\section*{Steady filler profile in a moulding gap: a two-cell model}

\paragraph{Premises.}
A resin carrying rigid spheres of radius $a$ flows along $x$ between plates at $y=\pm h$, driven by a pressure gradient $-dp/dx=G>0$. The flow is creeping, isothermal and symmetric about $y=0$. It is fully developed: velocity and filler volume fraction $\phi$ do not depend on $x$. Gravity, Brownian motion and cure are left out. With packing limit $\phi_m$, the viscosity is
\begin{equation}
\eta=\eta_0(1-u)^{-q},\qquad u=\phi/\phi_m,\qquad 0<u<1,\quad q>0 .
\end{equation}
Momentum balance gives a shear stress of magnitude $G|y|$, so the shear rate is $\dot\gamma=G|y|/\eta$. Work in the half gap $y>0$ and write $\xi=|y|/h$.

The diffusive-flux model postulates the filler flux along $+y$,
\begin{equation}\label{eq:flux}
J=-a^2\left[K_c\,\phi\,\partial_y(\dot\gamma\phi)
+K_\eta\,\dot\gamma\phi^2\,\partial_y\ln\eta\right],
\end{equation}
with positive constants $K_c$ and $K_\eta$. The first term drives filler toward lower collision frequency $\dot\gamma\phi$, the second toward lower viscosity. Conservation reads $\partial_t\phi=-\partial_yJ$, with $J=0$ at wall and midplane. The gap average $\bar\phi$ is therefore fixed; put $s=\bar\phi/\phi_m$.

\paragraph{General statement.}
Let $\kappa=K_\eta/K_c$ and $n=q(\kappa-1)$. Inserting $\eta$ and $\dot\gamma$ in \eqref{eq:flux} gives
\begin{equation}\label{eq:mu}
J=-K_ca^2\dot\gamma\phi^2\,\partial_y\mu,\qquad
\mu=\ln[\xi F(u)],\qquad F(u)=\frac{u}{(1-u)^n}.
\end{equation}
In a steady state $J$ is uniform, hence zero. Then $\mu$ is uniform and $\xi F(u)=c$ with a constant $c>0$, that is,
\begin{equation}\label{eq:inv}
|y|\,\phi\left(1-\frac{\phi}{\phi_m}\right)^{q(1-K_\eta/K_c)}=h\phi_m c .
\end{equation}
For $n\le0$, $F\le1$, and \eqref{eq:inv} has no solution at $\xi<c$. A profile across the whole gap thus requires $K_\eta>K_c$, which we take from here on. Then
\begin{equation}\label{eq:mono}
\frac{d\ln F}{du}=\frac1u+\frac{n}{1-u}>0,
\end{equation}
and $F$ rises from $0$ to $\infty$. So $\phi$ increases inward and tends to $\phi_m$ as $y\to0$: filler gathers at the midplane.

\paragraph{Two cells.}
A single cell per half gap is held at $\bar\phi$; two are the fewest that can exchange filler. Take cells of width $h/2$ centred at $\xi_1=1/4$ and $\xi_2=3/4$. Conservation leaves one unknown $d$:
\begin{equation}
u_1=s+d,\qquad u_2=s-d,\qquad |d|<\min(s,1-s).
\end{equation}
Discretise \eqref{eq:mu} on the shared face as $J=-M(\mu_2-\mu_1)/(h/2)$, where $\mu_i=\ln[\xi_iF(u_i)]$ and $M$ is a positive face value of $K_ca^2\dot\gamma\phi^2$. The balance of the inner cell, $(h/2)\phi_m\dot d=-J$, becomes
\begin{equation}\label{eq:rate}
\dot d=\frac{4M}{\phi_mh^2}\,\ln\frac{3F(s-d)}{F(s+d)} .
\end{equation}
At uniform filling the logarithm equals $\ln3$, so filler starts to move inward. By \eqref{eq:mono} the logarithm falls monotonically from $+\infty$ to $-\infty$ over the allowed range of $d$. There is one steady state; it is stable, has $d>0$, and obeys
\begin{equation}\label{eq:cells}
\xi_1F(u_1)=\xi_2F(u_2)\equiv c_2 .
\end{equation}
This is \eqref{eq:inv} at the two cell centres, for every $n>0$. The steady state is independent of $M$, $a$, $G$ and $\eta_0$.

\paragraph{Closed form.}
Assume the model parameters $q=2$ and $\kappa=1.5$, so that $n=1$. Equation \eqref{eq:cells} becomes $u_1(1-u_2)=3u_2(1-u_1)$, or
\begin{equation}
d^2-2d+s(1-s)=0,\qquad d=1-\sqrt{1-s(1-s)} .
\end{equation}
The other root exceeds 1 and is not allowed.

\paragraph{Numbers.}
Take a model underfill with a gap-averaged silica fraction $\bar\phi=0.35$ in a gap $2h=75~\mu$m, and assume $\phi_m=0.70$. Then $s=1/2$ and
\begin{equation}
u_1=\frac{3-\sqrt3}{2},\qquad u_2=\frac{\sqrt3-1}{2},\qquad c_2=\frac{\sqrt3}{4}.
\end{equation}
The model has $\phi_1=0.444$ at $|y|=9.38~\mu$m and $\phi_2=0.256$ at $|y|=28.1~\mu$m.

The ratios are $\phi_1/\phi_2=\sqrt3$, $\eta_1/\eta_2=3$ and $\dot\gamma_2/\dot\gamma_1=9$. With $\Delta$ meaning outer minus inner cell,
\begin{equation}
\Delta\ln(\dot\gamma\phi)=\tfrac32\ln3,\qquad
\kappa\,\Delta\ln\eta=-\tfrac32\ln3 .
\end{equation}
The inward collision flux cancels the outward viscosity flux.

\paragraph{Comparison with the continuum.}
For $n=1$, \eqref{eq:inv} gives the profile
\begin{equation}\label{eq:prof}
u(\xi)=\frac{c}{c+\xi}.
\end{equation}
Both descriptions lie on this family of curves. They differ in how the filler content fixes the constant, called $c_\infty$ in the continuum:
\begin{equation}\label{eq:norm}
s=\int_0^1\frac{c_\infty\,d\xi}{c_\infty+\xi}
=c_\infty\ln\left(1+\frac1{c_\infty}\right),\qquad
s=\frac12\sum_{i=1}^{2}\frac{c_2}{c_2+\xi_i}.
\end{equation}
Solving the first equation numerically gives the right-hand column.

\begin{center}
\begin{tabular}{lcc}
\hline
 & two cells & continuum \\
\hline
constant $c$ & 0.433 & 0.398 \\
$\phi$ as $\xi\to0$ & -- & 0.700 \\
$\phi$ at $\xi=1/4$ & 0.444 & 0.430 \\
$\phi$ at $\xi=3/4$ & 0.256 & 0.243 \\
$\phi$ at the wall & -- & 0.199 \\
\hline
\end{tabular}
\end{center}

The sum in \eqref{eq:norm} is the midpoint rule for the integral. Since $u''=2c/(c+\xi)^3>0$, it underestimates the integral at equal $c$. Since $u$ grows with $c$, matching the same $s$ requires $c_2>c_\infty$. Both cell values therefore lie above the continuum values at the cell centres, the inner by 3.2\% and the outer by 5.6\% of those values.

The distance $\xi$ from the midplane spans the half gap in the plot, which shows $\phi=\phi_m u$ from \eqref{eq:prof} for both constants, with $n=1$, $\bar\phi=0.35$ and $\phi_m=0.70$ held fixed. The continuum profile falls from $\phi_m$ at the midplane to 0.199 at the wall. The two cell values sit on the slightly higher curve with $c=c_2$: they follow the continuum closely at the cell centres but do not resolve the steep rise to the packing limit.

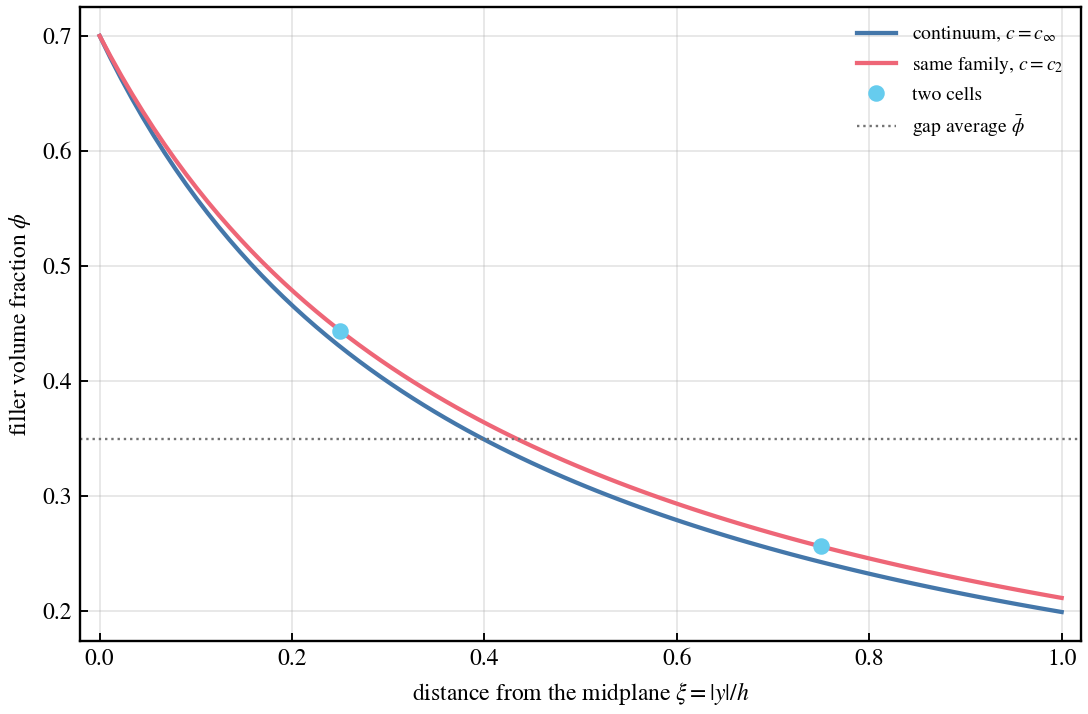

